# Threshold loss by vertical redistribution of stored charge

## Problem

A SONOS memory cell has, from the silicon channel to the gate, a tunnel oxide, a silicon nitride layer, a blocking oxide and the gate. The nitride of thickness $t_N$ and permittivity $\varepsilon_N$ holds trapped electrons whose total charge has the magnitude $Q$ per area. During storage the electrons move vertically inside the nitride, and none of them leaves it.

(a) Find the contribution of the stored electrons to the threshold voltage.

(b) Show that a displacement $s$ of the charge centroid toward the gate lowers this contribution by $Qs/\varepsilon_N$.

(c) Find the largest possible loss, and the loss when the electrons end up spread uniformly.

(d) Express the rate of threshold loss through the electron flux in the nitride.

(e) Evaluate the loss for a nitride of 6 nm with the electrons initially near the tunnel oxide.

## Premises and conventions

1. **Geometry.** The problem is one-dimensional: all quantities vary along the normal to the layers and are uniform in the plane. The positive direction points from the silicon to the gate. The tunnel oxide, nitride and blocking oxide have thicknesses $t_T, t_N, t_B$ and constant permittivities $\varepsilon_T, \varepsilon_N, \varepsilon_B$. Inside the nitride, $z$ is the distance from its interface with the tunnel oxide, so $0\le z\le t_N$.

2. **Charge.** The trapped electrons have the volume density $n(z)\ge 0$. With the elementary charge $q>0$, the charge density is $-qn(z)$, and
$$Q=q\int_0^{t_N} n(z)\,dz>0 .$$
A sheet of electrons at $z=0$ or $z=t_N$ is admitted as a limiting form of $n$ and is counted in full in $Q$. The two oxides and the remaining interfaces carry no charge.

3. **Threshold.** Source, drain and substrate are at zero voltage. Threshold is the gate voltage at which the silicon surface potential, measured from the neutral substrate, reaches a prescribed value $\psi_{th}$. At this surface potential the silicon holds a definite charge per area $Q_S$, counted with its sign, which is set by the doping, the temperature and $\psi_{th}$. The field vanishes deep in the substrate.

4. **Gate.** The gate is an equipotential. Its work-function difference to the substrate, expressed as a voltage, is a constant $\Phi$.

5. **Redistribution.** The profile $n(z)$ changes between two threshold readings while $Q$ keeps its value. During a reading the profile stands still.

## Solution to (a): threshold contribution of a given profile

**Step 1: displacement field.** Let $D$ be the component of the electric displacement toward the gate. Apply Gauss's law to a box that begins deep in the substrate, where the field is zero, and ends at the plane of interest. The displacement at that plane equals the charge per area inside the box.

In the tunnel oxide the box contains the silicon charge:
$$D=Q_S .$$

In the nitride it also contains the electrons between the tunnel oxide and the plane $z$. Their charge has the magnitude
$$m(z)=q\int_0^{z} n(z')\,dz',\qquad m(t_N)=Q,$$
and therefore
$$D(z)=Q_S-m(z).$$

In the blocking oxide the box contains all the electrons:
$$D=Q_S-Q .$$

**Step 2: voltage across the stack.** Let $V_{st}$ be the potential at the gate side of the stack minus the potential at the silicon surface. The field is $D/\varepsilon$ in each layer, and the potential difference is minus the integral of the field. Hence
$$V_{st}=-\frac{Q_S t_T}{\varepsilon_T}-\frac{1}{\varepsilon_N}\int_0^{t_N}\left[Q_S-m(z)\right]dz-\frac{(Q_S-Q)\,t_B}{\varepsilon_B}.$$
Collecting the terms with $Q_S$ gives
$$V_{st}=-Q_S\left(\frac{t_T}{\varepsilon_T}+\frac{t_N}{\varepsilon_N}+\frac{t_B}{\varepsilon_B}\right)+\frac{1}{\varepsilon_N}\int_0^{t_N}m(z)\,dz+\frac{Q\,t_B}{\varepsilon_B}.$$

**Step 3: isolate the stored charge.** The threshold voltage is
$$V_T=\Phi+\psi_{th}+V_{st}.$$
By premises 3 and 4, $\Phi$, $\psi_{th}$ and $Q_S$ are the same with and without electrons in the nitride. Define $V_Q$ as $V_T$ with the stored electrons minus $V_T$ with an empty nitride. The common terms cancel, which leaves
$$V_Q=\frac{1}{\varepsilon_N}\int_0^{t_N}m(z)\,dz+\frac{Q\,t_B}{\varepsilon_B}.$$

**Step 4: reduce the double integral.** Insert the definition of $m$:
$$\int_0^{t_N}m(z)\,dz=q\int_0^{t_N}dz\int_0^{z}dz'\,n(z').$$
The domain is the triangle $0\le z'\le z\le t_N$. Because $n\ge0$, the order of integration may be exchanged. For fixed $z'$ the variable $z$ runs from $z'$ to $t_N$ and contributes the length $t_N-z'$:
$$\int_0^{t_N}m(z)\,dz=q\int_0^{t_N}(t_N-z')\,n(z')\,dz'.$$
Define the centroid of the stored charge by
$$\bar z=\frac{q}{Q}\int_0^{t_N}z\,n(z)\,dz .$$
The integral then equals $Q(t_N-\bar z)$, and the contribution becomes
$$\boxed{V_Q=Q\left(\frac{t_B}{\varepsilon_B}+\frac{t_N-\bar z}{\varepsilon_N}\right)}$$

The profile enters through two numbers, its total $Q$ and its centroid $\bar z$. Two profiles that agree in both give the same threshold voltage, whatever their shapes.

**Sign.** Since $n\ge0$ and $0\le z\le t_N$, the centroid obeys $0\le\bar z\le t_N$. Both terms in the bracket are therefore non-negative, and the first is positive. Thus $V_Q>0$: stored electrons raise the threshold voltage, and $V_Q$ is equal to its own magnitude.

## Solution to (b): loss at constant charge

Let the indices $i$ and $f$ denote the initial and final profiles, and let
$$s=\bar z_f-\bar z_i$$
be the centroid displacement, positive toward the gate. Define the loss as $L=V_{Q,i}-V_{Q,f}$. With the same $Q$ in both states, the blocking-oxide terms cancel:
$$L=\frac{Q}{\varepsilon_N}\left[(t_N-\bar z_i)-(t_N-\bar z_f)\right],$$
$$\boxed{L=\frac{Q\,s}{\varepsilon_N}}$$

A displacement toward the gate gives $L>0$, a fall of the threshold voltage. A displacement toward the channel gives $L<0$, a rise. The thicknesses and permittivities of the two oxides have dropped out.

**Check with one sheet.** Let a sheet of magnitude $Q$ move from $z_1$ to $z_2>z_1$. For $z<z_1$ the enclosed magnitude $m$ is zero both before and after the move. For $z>z_2$ it is $Q$ both before and after. Between the two planes it changes from $Q$ to zero. The integral of $m$ thus falls by $Q(z_2-z_1)$, and $V_Q$ falls by $Q(z_2-z_1)/\varepsilon_N$, in agreement with the boxed result. The voltage is lost across the part of the nitride that the electrons have crossed.

## Solution to (c): limits of the loss

**Largest loss.** The final centroid cannot exceed $t_N$, and the initial centroid cannot be below zero. Therefore
$$L\le\frac{Q\,(t_N-\bar z_i)}{\varepsilon_N}\le\frac{Q\,t_N}{\varepsilon_N}.$$

The first inequality becomes an equality when $\bar z_f=t_N$. This means
$$\int_0^{t_N}(t_N-z)\,n_f(z)\,dz=0 .$$
The integrand is non-negative, so all the charge must lie at $z=t_N$, the interface with the blocking oxide. The second inequality becomes an equality when $\bar z_i=0$. By the same argument, all the charge must then start at $z=0$. The ceiling $Qt_N/\varepsilon_N$ thus belongs to a complete transfer from one nitride interface to the other.

**Uniform final profile.** For $n_f=Q/(q\,t_N)$ the centroid lies at mid-thickness:
$$\bar z_f=\frac{1}{t_N}\int_0^{t_N}z\,dz=\frac{t_N}{2}.$$
The loss is
$$L_u=\frac{Q}{\varepsilon_N}\left(\frac{t_N}{2}-\bar z_i\right)\le\frac{Q\,t_N}{2\,\varepsilon_N}.$$
Spreading the electrons evenly over the nitride therefore costs at most half of the ceiling. The loss is positive when the initial centroid lies in the half of the nitride next to the tunnel oxide.

**Relative loss.** Divide $L$ by the initial contribution:
$$\frac{L}{V_{Q,i}}=\frac{s}{t_N-\bar z_i+\varepsilon_N t_B/\varepsilon_B}.$$
The charge $Q$ cancels. For complete transfer to the blocking-oxide interface, write $u=t_N-\bar z_i$ and $A=\varepsilon_N t_B/\varepsilon_B$. The ratio becomes $u/(u+A)$, whose derivative $A/(u+A)^2$ is positive. It is largest at $u=t_N$, so that
$$\frac{L}{V_{Q,i}}\le\frac{t_N}{t_N+\varepsilon_N t_B/\varepsilon_B}<1 .$$
Redistribution at constant charge cannot remove the whole threshold contribution. The part $Qt_B/\varepsilon_B$ remains.

**Apparent charge loss.** Suppose that the same fall in threshold is interpreted with the centroid held at $\bar z_i$, as if a fraction $f$ of the electrons had escaped. The contribution would then be $(1-f)V_{Q,i}$, and equating the losses gives
$$f=\frac{L}{V_{Q,i}} .$$
A threshold reading before and after storage gives the single number $L$. It does not distinguish an escaped fraction $f$ from a centroid displacement $s=\varepsilon_N L/Q$ without escape.

## Solution to (d): rate of loss

Let $F(z,t)$ be the number of electrons that cross a plane toward the gate per area and time, and let $n$ and $F$ be smooth. Conservation of electrons reads
$$\frac{\partial n}{\partial t}=-\frac{\partial F}{\partial z}.$$
No electron leaves the nitride and none enters it, so $F(0,t)=F(t_N,t)=0$. Integrating the conservation law over the nitride confirms that $Q$ is constant.

Differentiate the definition of the centroid and integrate by parts:
$$Q\,\frac{d\bar z}{dt}=-q\int_0^{t_N}z\,\frac{\partial F}{\partial z}\,dz=-q\left[zF\right]_0^{t_N}+q\int_0^{t_N}F\,dz .$$
The boundary term vanishes. With $dV_Q/dt=-(Q/\varepsilon_N)\,d\bar z/dt$ from part (a),
$$\boxed{\frac{dV_Q}{dt}=-\frac{q}{\varepsilon_N}\int_0^{t_N}F(z,t)\,dz}$$
A net flux toward the gate, summed over the nitride thickness, lowers the threshold voltage.

**Check with a relaxing profile.** Take
$$q\,n=\frac{Q}{t_N}\left[1+g\,e^{-kt}\cos\frac{\pi z}{t_N}\right],\qquad 0<g\le1,\quad k>0 .$$
This profile has an excess near the tunnel oxide and relaxes to a uniform density. The conservation law and the condition $F(0,t)=0$ give
$$q\,F=\frac{Q\,k\,g}{\pi}\,e^{-kt}\sin\frac{\pi z}{t_N},$$
which also vanishes at $z=t_N$. Its integral over the nitride is $2Qkg\,t_N e^{-kt}/\pi^2$. Integrating the resulting rate from $t=0$ to infinity gives a total loss of $2gQt_N/(\pi^2\varepsilon_N)$.

The centroid gives the same value. Since
$$\int_0^{t_N}z\cos\frac{\pi z}{t_N}\,dz=-\frac{2t_N^2}{\pi^2},$$
the initial centroid is $t_N/2-2g\,t_N/\pi^2$ and the final one is $t_N/2$. Their difference, multiplied by $Q/\varepsilon_N$, reproduces the total loss.

## Solution to (e): numerical illustration

**Model cell.** The nitride thickness is 6 nm. The following parameters are assumed: a relative permittivity of 7.5 for the nitride and of 4 for the blocking oxide, a blocking-oxide thickness of 8 nm, and a stored electron density of 5 × 10¹² cm$^{-2}$. The initial profile is assumed to decay away from the tunnel oxide as
$$n_i(z)\propto e^{-z/\lambda},\qquad 0\le z\le t_N,$$
with an assumed decay length $\lambda$ of 1 nm. The voltages below are results of this model.

**Initial centroid.** The two integrals needed are
$$\int_0^{t_N}e^{-z/\lambda}dz=\lambda\left(1-e^{-t_N/\lambda}\right),$$
$$\int_0^{t_N}z\,e^{-z/\lambda}dz=\lambda^2\left(1-e^{-t_N/\lambda}\right)-\lambda\,t_N\,e^{-t_N/\lambda}.$$
Their ratio is
$$\bar z_i=\lambda-\frac{t_N}{e^{t_N/\lambda}-1},$$
which equals 0.985 nm.

**Initial contribution.** The stored charge has the magnitude $Q$ = 0.00801 C/m$^2$. The result of part (a) gives $V_{Q,i}$ = 2.41 V, of which 1.81 V is the blocking-oxide term $Qt_B/\varepsilon_B$.

**Losses.** Two final states are compared, both with the full initial charge.

| Final state | Displacement $s$ (nm) | Loss $L$ (V) | Relative loss (%) |
|---|---|---|---|
| Uniform in the nitride | 2.01 | 0.243 | 10.1 |
| All at the blocking-oxide interface | 5.01 | 0.605 | 25.1 |

**Ceiling.** The bound for any initial profile is $Qt_N/\varepsilon_N$ = 0.724 V. Both losses lie below it. The loss in the second row stays below the ceiling because the initial centroid is not at $z=0$.

The threshold loss $L$ is plotted against the decay length $\lambda$ of the initial profile for both final states, with the nitride thickness fixed at 6 nm, its relative permittivity at 7.5 and the stored electron density at 5 × 10¹² cm$^{-2}$. Both losses fall as the initial charge extends deeper into the nitride. Toward small $\lambda$, complete transfer approaches the ceiling $Qt_N/\varepsilon_N$ and uniform spreading approaches half of it.

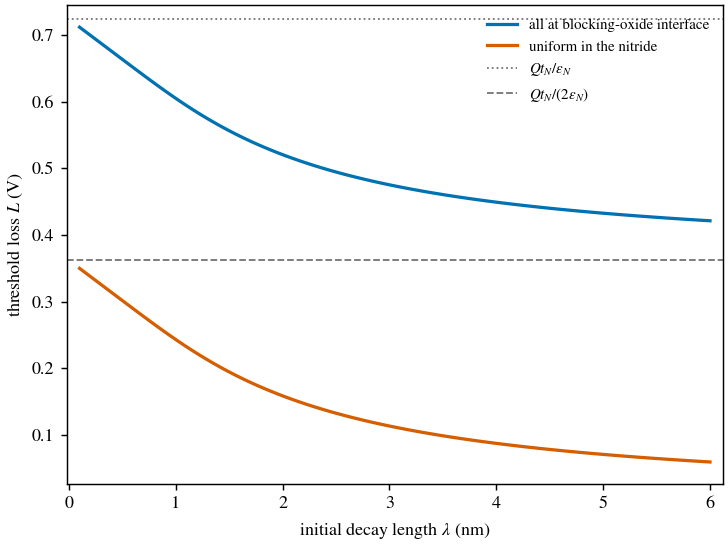

**Check by direct integration.** For the uniform final state, the loss also follows from the enclosed charges without use of the centroid:
$$L_u=\frac{1}{\varepsilon_N}\int_0^{t_N}\left[m_i(z)-m_f(z)\right]dz,$$
$$m_i(z)=Q\,\frac{1-e^{-z/\lambda}}{1-e^{-t_N/\lambda}},\qquad m_f(z)=\frac{Q\,z}{t_N}.$$
Numerical integration gives 0.243 V, in agreement with the table.

**Answer.** In the model cell, spreading the electrons uniformly over the nitride lowers the threshold voltage by 0.243 V although every electron is still stored. Interpreted as escape at a fixed centroid, this fall would correspond to an apparent loss of 5.03 × 10¹¹ electrons per cm$^2$.